Square-root flux law of damage-enhanced etching

Statement

A solid etched by a gas recedes at the rate v₀ in the absence of ions. Let a constant ion flux Γ create g surviving defects per ion, let these defects disappear at the receding surface and nowhere else, and let the etch rate be v = v₀ + K·Dₛ, where Dₛ is the number density of defects at the surface and K is a constant. Under the premises P1 to P5 below, the etch rate tends to the steady value

v∞ = [v₀ + √(v₀² + 4KgΓ)]/2.   (1)

This value does not depend on how the creation of defects is distributed in depth. Its dependence on the flux changes character around

Γc = v₀²/(Kg).   (2)

For Γ ≪ Γc the enhancement v∞ − v₀ is linear in the flux and approaches KgΓ/v₀. For Γ ≫ Γc the enhancement is strong, and the rate follows the square-root law

v∞ ≈ √(KgΓ).   (3)

In this limit the number of additional atoms removed per ion falls as Γ^(−1/2).

Premises and conventions

P1. Geometry. The solid is semi-infinite, has a uniform atomic number density N and is bounded by a flat surface. Nothing varies along the surface. The depth x ≥ 0 is measured into the solid from the instantaneous surface. The etch rate v(t) is the speed at which the surface recedes, counted positive into the solid. The defect density is D(x,t), and Dₛ(t) = D(0,t).

P2. Creation of defects. From the time t = 0 on, a constant flux Γ > 0 of ions, counted per unit area and time, strikes the surface. Each ion leaves on average g > 0 defects that survive its collision cascade. The fraction p(x)dx of them lies between x and x + dx. The function p is continuous, bounded and non-negative, with

∫₀^∞ p(x) dx = 1,   ∫₀^∞ x p(x) dx = λ,

where the mean creation depth λ is finite. Neither g nor p depends on the flux, on the etch rate or on the damage already present.

P3. Fate of defects. A surviving defect stays at its place in the solid. It does not diffuse, recombine or anneal, and it disappears when the surface reaches it.

P4. Rate law. The etch rate responds without delay to the defect density at the surface:

v = v₀ + K·Dₛ.   (4)

The gas supply and the temperature are fixed, and v₀ > 0 and K > 0 are constants independent of Γ. The ions remove material by no other route, so that (4) contains no sputtering term.

P5. Initial state. The solid is free of defects at t = 0.

By (4), K has the dimension length⁴/time, and KgΓ is the square of a speed. Two abbreviations are used:

w = √(KgΓ),   γ = Γ/Γc = w²/v₀².

The fraction of the defects created deeper than x is written

Q(x) = ∫ₓ^∞ p(x′) dx′.

It does not increase with x, equals 1 at x = 0 and tends to 0 as x → ∞.

Step 1. The defect balance

Let z(t) = ∫₀ᵗ v(t′) dt′ be the depth etched up to the time t, and let ξ be a coordinate fixed in the solid, measured inward from the original surface. The layer at ξ lies at the depth x = ξ − z(t) and exists as long as x ≥ 0. Call its defect density C(ξ,t). By P3 the layer neither loses defects nor exchanges them with its neighbours, and by P2 it gains them at the rate that belongs to its present depth:

∂C/∂t = gΓ p(ξ − z(t)).   (5)

Since C(ξ,t) = D(ξ − z(t), t) and dz/dt = v, the chain rule gives ∂C/∂t = ∂D/∂t − v ∂D/∂x. In the frame of the surface the balance is therefore

∂D/∂t − v ∂D/∂x = gΓ p(x).   (6)

In this frame the defects drift toward the surface with the speed v and leave the solid there. The value of D at x = 0 is thus fixed by the history of the arriving layer, and no boundary condition is imposed at the surface.

That history follows from integrating (5) from the initial state P5:

C(ξ,t) = gΓ ∫₀ᵗ p(ξ − z(t′)) dt′.

The integrand is non-negative, so D ≥ 0, and (4) gives v ≥ v₀ > 0. Hence z increases with t without bound and can replace the time as the independent variable. Write v[z] for the etch rate at the moment when the etched depth is z. Substitute s = z(t) − z(t′), the distance by which the surface has advanced since the time t′. Then dt′ = −ds/v[z − s] and ξ − z(t′) = x + s, so that

D(x,t) = gΓ ∫₀^z p(x + s) ds / v[z − s],   with z = z(t).   (7)

Replacing the rate in the denominator by its lower bound v₀ and extending the integral to infinity gives

0 ≤ D(x,t) ≤ gΓ Q(x)/v₀.   (8)

The defect density therefore vanishes as x → ∞, uniformly in time.

Step 2. The steady damage profile

In a steady state D does not depend on t, and the rate has a constant value v∞. Equation (6) becomes

v∞ dD/dx = −gΓ p(x).

Integrate from x to infinity, where D vanishes by (8). The left side gives −v∞D(x) and the right side gives −gΓQ(x). Hence

D(x) = gΓ Q(x)/v∞.   (9)

Because Q does not increase with depth, the steady density takes its largest value at the surface, even if p has its maximum below the surface. With Q(0) = 1 this value is

Dₛ = gΓ/v∞.   (10)

Equation (10) is the conservation law of the defects: gΓ of them are created per unit area and time, and the advancing surface removes v∞Dₛ. The shape of p has dropped out, since a layer that arrives at the surface has passed through every depth at the same speed and has collected the whole integral of p.

The depth scale enters the number of defects stored per unit area. Exchanging the order of integration gives ∫₀^∞ Q dx = ∫₀^∞ x p(x) dx = λ, and so

∫₀^∞ D dx = gΓ λ/v∞.

This is the creation rate gΓ multiplied by the mean lifetime λ/v∞ of a defect, for a defect created at the depth x is reached by the surface after the time x/v∞.

Step 3. The steady etch rate

The rate law (4) and the balance (10) hold together. Eliminating Dₛ gives

v∞ = v₀ + KgΓ/v∞,

and multiplication by v∞ gives

v∞(v∞ − v₀) = KgΓ = w².   (11)

This quadratic equation has the roots [v₀ ± √(v₀² + 4w²)]/2. Their sum is v₀ and their product is −w², so one is positive and the other negative. The negative root,

v₋ = [v₀ − √(v₀² + 4w²)]/2 = v₀ − v∞,

violates v ≥ v₀. The positive root exceeds v₀, because the square root exceeds v₀. It is the single admissible steady rate, and it is the value (1). In terms of the reduced flux,

v∞/v₀ = [1 + √(1 + 4γ)]/2.   (12)

By (11), a plot of v∞(v∞ − v₀) against Γ is a straight line through the origin with the slope Kg. Steady rates thus determine the product Kg and leave its two factors undetermined.

Step 4. The two limits and the flux exponent

Put u = v∞/v₀, so that (11) reads u = 1 + γ/u. Since u > 1, it follows that u < 1 + γ. Inserting this upper bound on the right side gives u > 1 + γ/(1 + γ), and 1/(1 + γ) > 1 − γ. Therefore

γ − γ² < (v∞ − v₀)/v₀ < γ.   (13)

For γ ≪ 1 the enhancement approaches v₀γ = KgΓ/v₀, and it falls short of this value by a fraction smaller than γ. This is the linear limit.

For the opposite limit write (1) as v∞ = v₀/2 + √(w² + v₀²/4). The square root is larger than w. It is smaller than w + v₀²/(8w), because the square of that expression is w² + v₀²/4 + v₀⁴/(64w²). Therefore

w + v₀/2 < v∞ < w + v₀/2 + v₀²/(8w).   (14)

Division by w shows that v∞/w − 1 lies between 1/(2√γ) and 1/(2√γ) + 1/(8γ). Both bounds vanish as γ → ∞, which proves the square-root law (3). The leading correction to it is the constant v₀/2.

The two limits differ in what sets the lifetime λ/v∞ of the defects. At weak enhancement the lifetime is close to λ/v₀, independent of the flux, and the surface density (10) grows in proportion to Γ. At strong enhancement the rate is proportional to Dₛ, while Dₛ is proportional to Γ/v∞. Faster etching shortens the time in which a layer collects damage, and it is the square of the rate that grows in proportion to Γ.

The passage between the limits is described by the local flux exponent n = d ln v∞/d ln Γ. Differentiating (11) gives (2v∞ − v₀) dv∞/dΓ = Kg. Multiply by Γ/v∞ and use KgΓ/v∞ = v∞ − v₀, together with 2v∞ − v₀ = v₀√(1 + 4γ) from (12). The result is

n = (v∞ − v₀)/(2v∞ − v₀) = [1 − 1/√(1 + 4γ)]/2.   (15)

The exponent rises monotonically from 0 toward 1/2 and stays below 1/2 at every finite flux. The logarithm of (11) is ln v∞ + ln(v∞ − v₀) = ln Γ + constant. The enhancement v∞ − v₀ therefore has the exponent 1 − n, which falls from 1 toward 1/2.

Step 5. Yield per ion and defect fraction

Define the yield Y as the number of atoms removed per ion in excess of those removed by the gas alone. With (11),

Y = N(v∞ − v₀)/Γ = NKg/v∞.   (16)

As Γ → 0 the yield tends to the constant Y₀ = NKg/v₀. It decreases with increasing flux, and for Γ ≫ Γc it approaches N√(Kg/Γ) by (3). This proves the statement about the yield.

Suppose that the independence of g and p from the existing damage, required by P2, is granted up to a defect fraction D/N = f. By (9) the steady profile meets this condition if Dₛ ≤ fN. Equations (4) and (10) give Γ = Dₛ(v₀ + KDₛ)/g, which increases with Dₛ. The condition is therefore equivalent to

Γ ≤ Γf = fN(v₀ + KfN)/g.   (17)

With a = KfN/v₀, the ratio of this flux to the crossover flux is Γf/Γc = a(1 + a). A range of strong enhancement, Γc ≪ Γ ≤ Γf, is then available if KfN ≫ v₀.

Step 6. The steady state is reached

It remains to show that the rate tends to v∞ from the undamaged start, for every profile p allowed by P2. Set x = 0 in (7) and insert the result in (4):

v[z] = v₀ + w² ∫₀^z p(s) ds / v[z − s].   (18)

By (4) and (8), v lies between v₀ and v₀ + w²/v₀. Its lower limit U and its upper limit V as z → ∞ are therefore finite, with v₀ ≤ U ≤ V.

Choose ε with 0 < ε < U. By the definition of these limits there is a depth z₁ beyond which U − ε < v < V + ε. For z > z₁, split the integral in (18) at s = z − z₁. The part with s > z − z₁ contains the early history and is at most Q(z − z₁)/v₀, which tends to zero as z → ∞. The part with s < z − z₁ lies between [1 − Q(z − z₁)]/(V + ε) and [1 − Q(z − z₁)]/(U − ε). Letting first z → ∞ and then ε → 0 gives

V ≤ v₀ + w²/U,   U ≥ v₀ + w²/V.

Multiply the first inequality by U and the second by V. Together they give

v₀V + w² ≤ UV ≤ v₀U + w².

Since v₀ > 0, this requires V ≤ U, and hence V = U. The rate has a limit, and the two inequalities reduce to U = v₀ + w²/U. This is equation (11), whose positive root is v∞. The proof of (1) is complete.

Step 7. The approach in time for an exponential profile

For p(x) = exp(−x/λ)/λ the transient can be written in closed form. In this case p(x + s) = exp(−x/λ)·p(s), so (7) gives D(x,t) = Dₛ(t)·exp(−x/λ). Inserting this in (6) yields

λ dDₛ/dt = gΓ − vDₛ.

Multiply by K and use KDₛ = v − v₀:

λ dv/dt = w² − v(v − v₀) = (v∞ − v)(v − v₋).   (19)

From (19), the time derivative of ln[(v − v₋)/(v∞ − v)] is the constant (v∞ − v₋)/λ. Its reciprocal is the relaxation time

τ = λ/√(v₀² + 4KgΓ).   (20)

Put A = (v∞ − v₀)/v∞, so that 0 < A < 1 and v₋ = −Av∞. At t = 0 the rate is v₀, and v₀ − v₋ = v∞. Integration therefore gives (v∞ − v)/(v − v₋) = A·exp(−t/τ), and solving for v gives

v(t) = v∞ [1 − A² exp(−t/τ)] / [1 + A exp(−t/τ)].   (21)

The numerator increases and the denominator decreases with time, so the rate rises monotonically from v₀ to v∞. When the enhancement v − v₀ has reached the fraction θ of its final value, v∞ − v = (1 − θ)Av∞ and v − v₋ = (1 + θA)v∞. This happens at the time

t(θ) = τ ln[(1 + θA)/(1 − θ)].   (22)

The depth λ, which is absent from the steady rate, thus sets the duration of the transient. At strong enhancement τ approaches λ/(2w) and falls as Γ^(−1/2).

Numerical illustration: a model of silicon in XeF₂ under Ar⁺ bombardment

Consider a model of a silicon surface that receives a steady supply of XeF₂ and a beam of Ar⁺ ions of fixed energy and direction, and that obeys P1 to P5. The following parameters are assumed round values, and the results are those of the model:

atomic density N = 5 × 10²² cm⁻³;
etch rate in XeF₂ alone v₀ = 0.2 nm/s;
surviving defects per ion g = 2;
rate coefficient K = 1 nm⁴/s;
exponential creation profile with λ = 3 nm;
largest defect fraction admitted in P2, f = 0.1.

The crossover flux (2) is Γc = 2.00 × 10¹² cm⁻² s⁻¹, and the upper flux (17) is Γf = 1.30 × 10¹⁵ cm⁻² s⁻¹. Take an Ar⁺ flux Γ = 2.5 × 10¹⁴ cm⁻² s⁻¹, which lies between the two and corresponds to γ = 125.

Equation (1) gives v∞ = 2.338 nm/s, which is 11.7 times the rate without ions. The square-root law (3) gives w = 2.236 nm/s, lower than v∞ by 4.4 %. Adding v₀/2 gives 2.336 nm/s, and by (14) the remaining difference is bounded by v₀²/(8w) = 0.00224 nm/s. The local exponent (15) is n = 0.478.

The surface defect density (10) is Dₛ = 2.14 × 10²¹ cm⁻³, or 4.28 % of the atomic density. The yield (16) is Y = 42.8 atoms per ion, compared with Y₀ = 500 in the limit of low flux. The mean lifetime of a defect is λ/v∞ = 1.28 s. The relaxation time (20) is τ = 0.670 s, and by (22) the enhancement reaches 9/10 of its final value 1.95 s after the beam is switched on.

With the same parameters, the steady state varies with the flux as follows. All the listed fluxes are below Γf.

Γ (cm⁻² s⁻¹) | v∞ (nm/s) | Dₛ/N (%) | n | Y
10¹¹ | 0.210 | 0.0191 | 0.0436 | 477
10¹² | 0.273 | 0.146 | 0.211 | 366
10¹³ | 0.558 | 0.717 | 0.391 | 179
10¹⁴ | 1.52 | 2.64 | 0.465 | 65.9
10¹⁵ | 4.57 | 8.75 | 0.489 | 21.9

The last row has four times the flux of the worked case. This fourfold increase multiplies the etch rate by 1.96 and the yield by 0.511, where the square-root limit gives the factors 2 and 1/2.

The enhancement v∞ − v₀ bends from the slope 1 to the slope 1/2 around Γc = 2.00 × 10¹² cm⁻² s⁻¹, where its two limits KgΓ/v₀ and √(KgΓ) cross. The figure shows these three quantities and the steady rate (1) against the flux on logarithmic axes, for v₀ = 0.2 nm/s, K = 1 nm⁴/s and g = 2. The rate v∞ stays close to v₀ at low flux, and at high flux it approaches the square-root law from above while the enhancement approaches it from below.

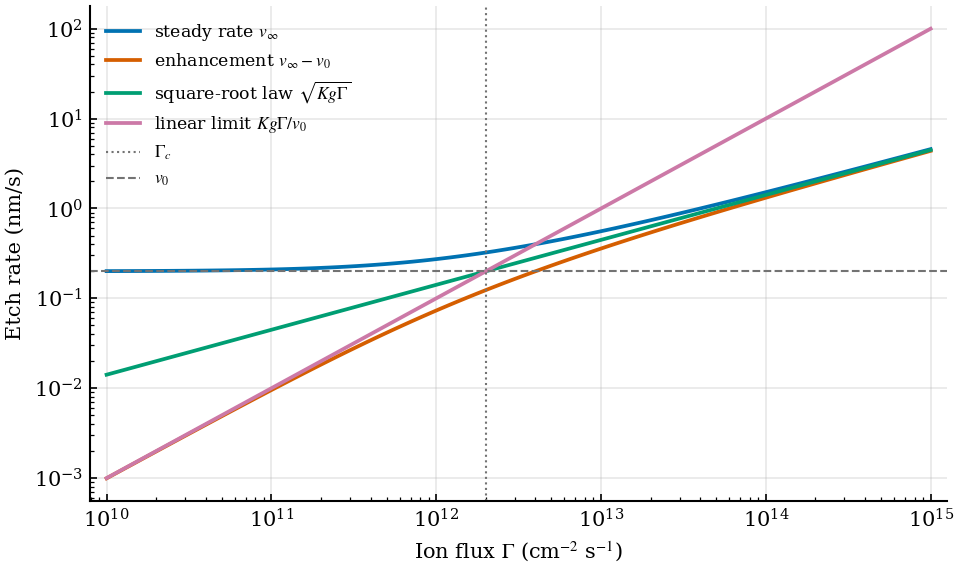

